# How deep can a nickel via be before its bottom runs out of acid?

Two readings will give you the acid supply of a sulfate bath and, from it, a depth limit. Pause at each **Predict**.

## The data

These values were made for the exercise and rounded as data are. The bath has pH 3.00 ± 0.02. Two straight-walled vias differ in depth alone. At each bottom, the proton-reduction current density has reached its plateau, where the surface proton concentration is zero.

| Depth $h$ (µm) | Plateau $j$ (mA/cm²) |
|---|---|
| 40 | 2.76 ± 0.03 |
| 120 | 1.29 ± 0.02 |

Errors are independent standard errors; depths are taken as exact. Current densities are positive magnitudes.

**Sought:** the depth limit at $j_H=$ 1.50 mA/cm², a set value taken as exact.

## Build the model

Assume steady diffusion, inactive walls and field, no flow inside the via, and a uniform concentration across its mouth. Excess inert sulfate salt suppresses migration and keeps sulfate uniform. Bisulfate stays in equilibrium with protons, so $C_{\mathrm{HSO_4^-}}=\kappa C$ with constant $\kappa$. No other buffer acts, and water's self-ionization is neglected.

**Predict:** which diffusivity governs the acid supply?

Both species carry protons. With $z$ pointing up from the bottom,

$$\frac{j}{F}=\Lambda\frac{dC}{dz},\qquad \Lambda=D_{\mathrm{H^+}}+\kappa D_{\mathrm{HSO_4^-}}.$$

Without buffering, $\kappa=0$ and $\Lambda$ is the proton diffusivity.

The concentration drop inside the via is $jh/(F\Lambda)$. Outside, linear transport makes the drop proportional to $j$; write it as $jd/(F\Lambda)$. This defines the external length $d$, taken as equal for both vias. With bulk proton concentration $C_0$,

$$C(0)=C_0-\frac{j(h+d)}{F\Lambda C_0}\,C_0 .$$

Protons remain at the bottom if

$$h+d<\frac{B}{j_H},\qquad B=F\Lambda C_0.$$

## Invert the readings

**Predict:** what plot makes the plateau data a straight line?

Setting $C(0)=0$ gives $1/j=(h+d)/B$, so plot $1/j$ against $h$. With $L=h_2-h_1$ and $\Delta=j_1-j_2$,

$$B=\frac{Lj_1j_2}{\Delta},\qquad d=\frac{j_2h_2-j_1h_1}{\Delta}.$$

Hence $B=$ 1.94 mA/m and $d=$ 30.2 µm. Taking the proton activity coefficient as one, $C_0=10^{-\mathrm{pH}}$ mol/L, so $\Lambda=$ 2.01 × 10⁻⁸ m²/s.

The depth limit is

$$h_{\max}=\frac{B}{j_H}-d=\text{ }$$

99.0 µm.

The straight line reaches the level $1/j_H$ at $h=h_{\max}$. Plotted is $1/j=(h+d)/B$ against depth, drawn through the two plateau readings with $B$ and $d$ fixed at the values just found and $j_H=$ 1.50 mA/cm². Extrapolated to negative $h$, where there is no via, the line crosses zero at $h=-d$, so the external length can be read from the depth axis.

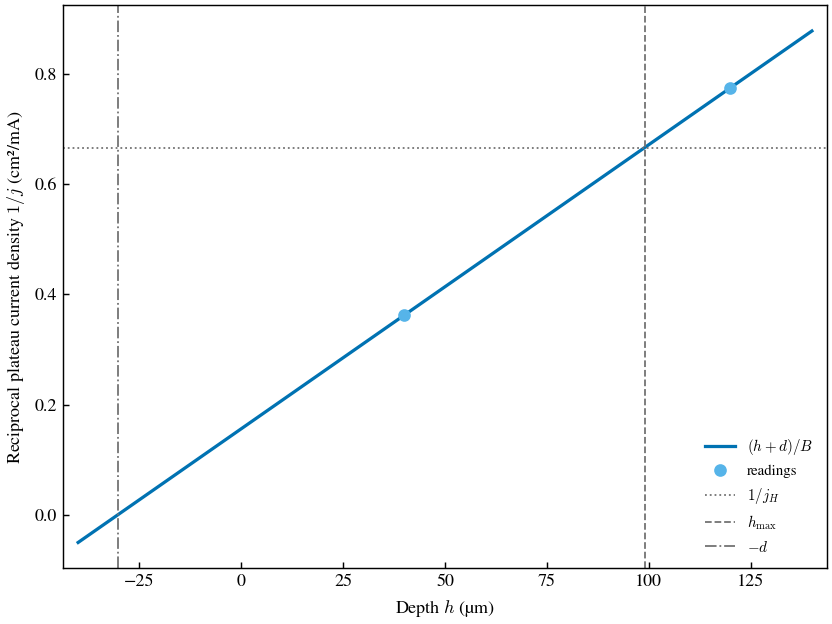

## Carry the errors through

**Predict:** may you combine the errors of $B$ and $d$ as if independent?

To first order,

$$\delta B=\frac{L}{\Delta^2}\left(-j_2^2\,\delta j_1+j_1^2\,\delta j_2\right),$$

$$\delta d=\frac{L}{\Delta^2}\left(-j_2\,\delta j_1+j_1\,\delta j_2\right).$$

Each reading shifts $B$ and $d$ in the same direction, so their errors are correlated. Subtracting gives

$$\delta h_{\max}=\frac{L}{j_H\Delta^2}\left[j_2(j_H-j_2)\,\delta j_1+j_1(j_1-j_H)\,\delta j_2\right].$$

Adding the two independent contributions in quadrature gives standard errors of 0.059 mA/m for $B$, 2.5 µm for $d$ and 1.7 µm for $h_{\max}$. Ignoring the correlation would give 4.7 µm for the last.

**Predict:** does the pH error enter?

It enters $\Lambda=B/(FC_0)$:

$$\left(\frac{\sigma_\Lambda}{\Lambda}\right)^2=\left(\frac{\sigma_B}{B}\right)^2+(\ln 10\,\sigma_{\mathrm{pH}})^2,$$

giving $\sigma_\Lambda=$ 1.1 × 10⁻⁹ m²/s. It leaves $h_{\max}$ unchanged, because the readings determine $B$ directly.

## Read the result

Beyond $h_{\max}$, diffusion cannot supply $j_H$. If the hydrogen-producing current is still held at $j_H$, water reduction must carry the remainder and releases hydroxide. Nickel hydroxide can then form where its ion product exceeds the solubility product.